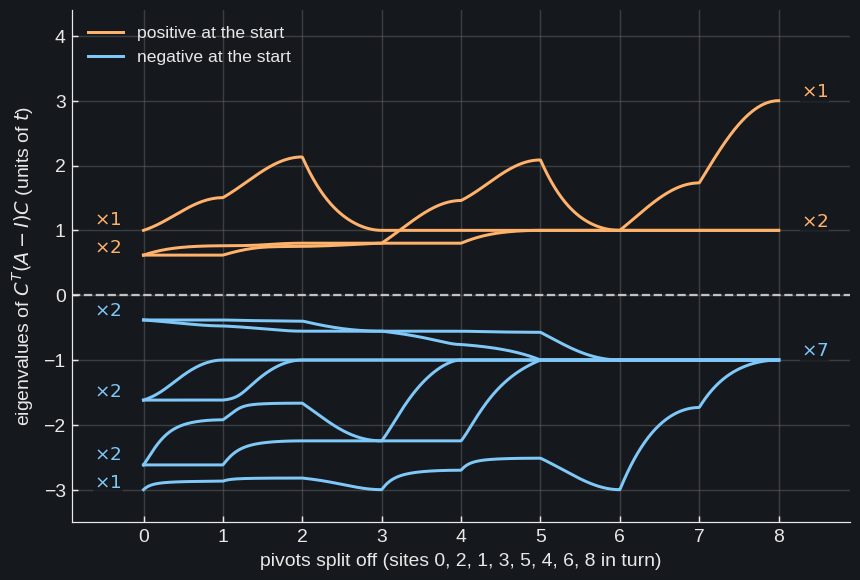

**Need.** A ring of ten sites, each coupled to its neighbours by hopping $-t$, is described by a matrix $A$. Choose an energy $\sigma$, near $t$, below which the number of levels stays the same even if every site energy is uncertain by up to $\pm0.45t$.

**Left edge: the levels.** Here $C$ is the identity, so the curves start at the eigenvalues of $A-I$: the ring's levels, measured from $\sigma=t$. Blue starts are levels below $t$, orange starts are levels above it.

**Middle: the elimination.** Moving right, an invertible matrix $C$ decouples one site after another. The eigenvalues change a great deal, but follow any curve and compare its side of the dashed line at both ends. An invertible $C$ cannot make an eigenvalue zero, so no curve can cross.

**Right edge: the count.** Eight sites now stand alone, and only one pair is still coupled. Signs are easy to read from such small blocks, without solving for the levels. The label below the dashed line is the number of levels below $t$.

**Choice.** The tolerance must be read on the left. The wide, symmetric gap on the right belongs to the transformed matrix, where an error $\Delta$ in $A$ would appear as $C^T\Delta C$, possibly magnified.

At the left edge, the two starts nearest zero lie at about $-0.4$ and $+0.6$. The ring formula $-2t\cos(2\pi m/10)$ sharpens them to $-0.382$ and $+0.618$. Thus $\sigma=t$ fails: raising all sites by $0.45t$ would carry the upper blue pair across zero.

The midpoint is
$$\frac{-0.382+0.618}{2}=0.118,$$
so choose $\sigma=1.12t$. No level lies between the old and new $\sigma$, so the count on the right still holds.

**Margin.** The nearest level is now $0.50t$ away. Site-energy errors of at most $0.45t$ move no level by more than $0.45t$, which leaves $0.05t$ to spare.